# A wrong polarity for the sp² bond, and its repair

## The model

Take a σ bond of a hexagonal BN sheet, with cation c (B), anion a (N) and orthonormal orbitals. With both p orbitals pointing from c to a, the facing hybrids are $h_c=(s_c+\sqrt2\,p_c)/\sqrt3$ and $h_a=(s_a-\sqrt2\,p_a)/\sqrt3$.

Each has energy $\varepsilon_h=(\varepsilon_s+2\varepsilon_p)/3$, written $\varepsilon_c$ or $\varepsilon_a$. Define $\bar\varepsilon=(\varepsilon_c+\varepsilon_a)/2$ and $\Delta=\varepsilon_c-\varepsilon_a\ge0$.

Taking $\langle s_c|H|p_a\rangle=-\langle p_c|H|s_a\rangle=V_{sp\sigma}$ gives the covalent energy

$$V_2=-\langle h_c|H|h_a\rangle=-\frac{V_{ss\sigma}-2\sqrt2\,V_{sp\sigma}-2V_{pp\sigma}}{3}.$$

Two hybrids on one atom couple through $[\varepsilon_s+2\varepsilon_p\cos(2\pi/3)]/3=-V_1$, which defines the metallic energy $V_1=(\varepsilon_p-\varepsilon_s)/3$. We isolate one bond by dropping this and all other couplings to orbitals outside it.

All numbers belong to a model with assumed $V_{ss\sigma}=-5$ eV, $V_{sp\sigma}=5$ eV, $V_{pp\sigma}=6$ eV and these energies in eV:

| Atom | $\varepsilon_s$ (assumed) | $\varepsilon_p$ (assumed) | $\varepsilon_h$ | $V_1$ |
|---|---|---|---|---|
| c | −12.5 | −6.5 | -8.50 | 2.00 |
| a | −23 | −11 | -15.00 | 4.00 |

Hence $V_2=10.38$ eV and $\Delta=6.50$ eV.

## The wrong attempt

Primes mark its wrong results.

1. The polar energy is $V_3'=\Delta$.
2. Bond and antibond lie at $\bar\varepsilon\mp E'$, with $E'=\sqrt{V_2^2+V_3'^2}$, split by 24.50 eV.
3. The polarity is $\alpha_p'=V_3'/E'=0.531$.
4. The bond's anion weight is $(1+\alpha_p')/2=0.765$.

**Predict:** where must the levels go as $V_2\to0$?

## The symptom

Uncoupled hybrids must recover their own energies, $-15.00$ and $-8.50$ eV. The attempt instead gives $\bar\varepsilon\mp\Delta$, that is $-18.25$ and $-5.25$ eV: twice the true separation.

**Predict:** which line is responsible?

## The faulty line

Line 1 omits a factor 1/2. Measured from their mean, the hybrids lie at $\pm\Delta/2$, so

$$V_3=\frac{\varepsilon_c-\varepsilon_a}{2}.$$

## The mended derivation

In the basis $(h_c,h_a)$,

$$H=\begin{pmatrix}\bar\varepsilon+V_3&-V_2\\-V_2&\bar\varepsilon-V_3\end{pmatrix}.$$

The secular equation $(\varepsilon-\bar\varepsilon)^2=V_2^2+V_3^2$ places bond and antibond at

$$\varepsilon_\mp=\bar\varepsilon\mp E,\qquad E=\sqrt{V_2^2+V_3^2}.$$

These tend to $\varepsilon_a$ and $\varepsilon_c$ as $V_2\to0$.

Only the mended levels meet the hybrid energies at $V_2=0$; the wrong ones each lie $\Delta/2=3.25$ eV further out. The plot follows both pairs, $\bar\varepsilon\mp E$ and $\bar\varepsilon\mp E'$, as $V_2$ varies at fixed $\varepsilon_c=-8.50$ eV and $\varepsilon_a=-15.00$ eV. Coupling partly hides the slip: at the model's $V_2=10.38$ eV each wrong level is off by only 1.37 eV.

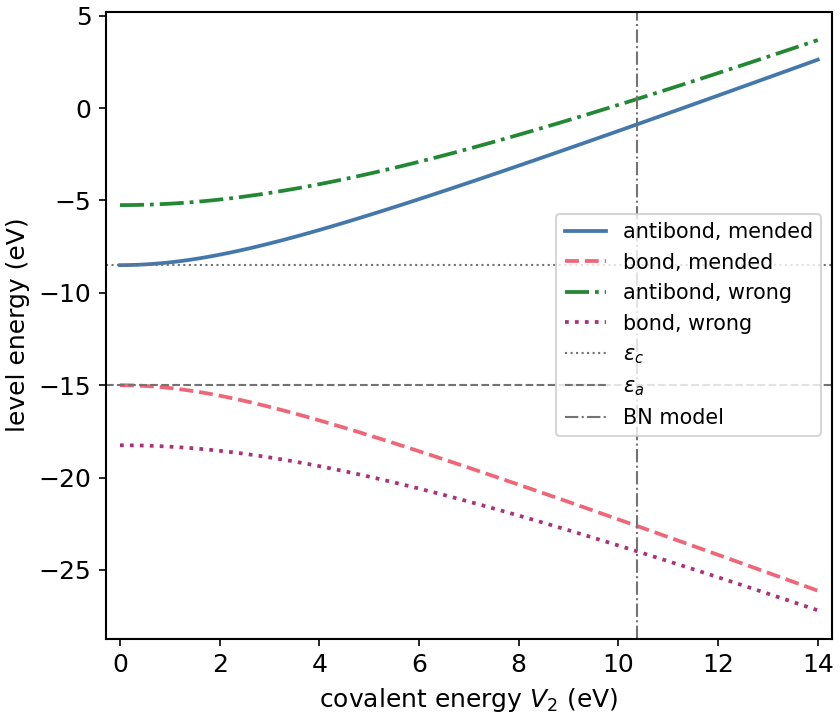

**Predict:** which atom carries more of the bond?

Put $V_3=E\cos\theta$ and $V_2=E\sin\theta$. Substitution shows that $(\sin\tfrac\theta2,\cos\tfrac\theta2)$ is the eigenvector for $\varepsilon_-$. The anion weight is therefore

$$w_a=\cos^2\frac\theta2=\frac{1+\alpha_p}{2},\qquad \alpha_p=\frac{V_3}{\sqrt{V_2^2+V_3^2}}.$$

For $\Delta>0$ the anion carries more than half.

## The size of the error

**Predict:** does doubling $V_3$ double the polarity?

It does not, because the denominator grows too. From $E'^2=E^2+3V_3^2$, for $\Delta>0$,

$$\frac{E'}{E}=\sqrt{1+3\alpha_p^2},\qquad \frac{\alpha_p'}{\alpha_p}=\frac{2}{\sqrt{1+3\alpha_p^2}}.$$

| BN model | Wrong | Mended | Excess (%) |
|---|---|---|---|
| $V_3$ (eV) | 6.50 | 3.25 | 100 |
| Splitting $2E$ (eV) | 24.50 | 21.76 | 12.6 |
| Polarity | 0.531 | 0.299 | 77.6 |
| Anion weight | 0.765 | 0.649 | 17.9 |

**Predict:** would a single sheet of graphite reveal the slip?

No. Its two atoms are equivalent, so $\Delta=0$, and both versions give splitting $2V_2$, zero polarity and weight 1/2. Testing the factor in $V_3$ requires unequal hybrid energies.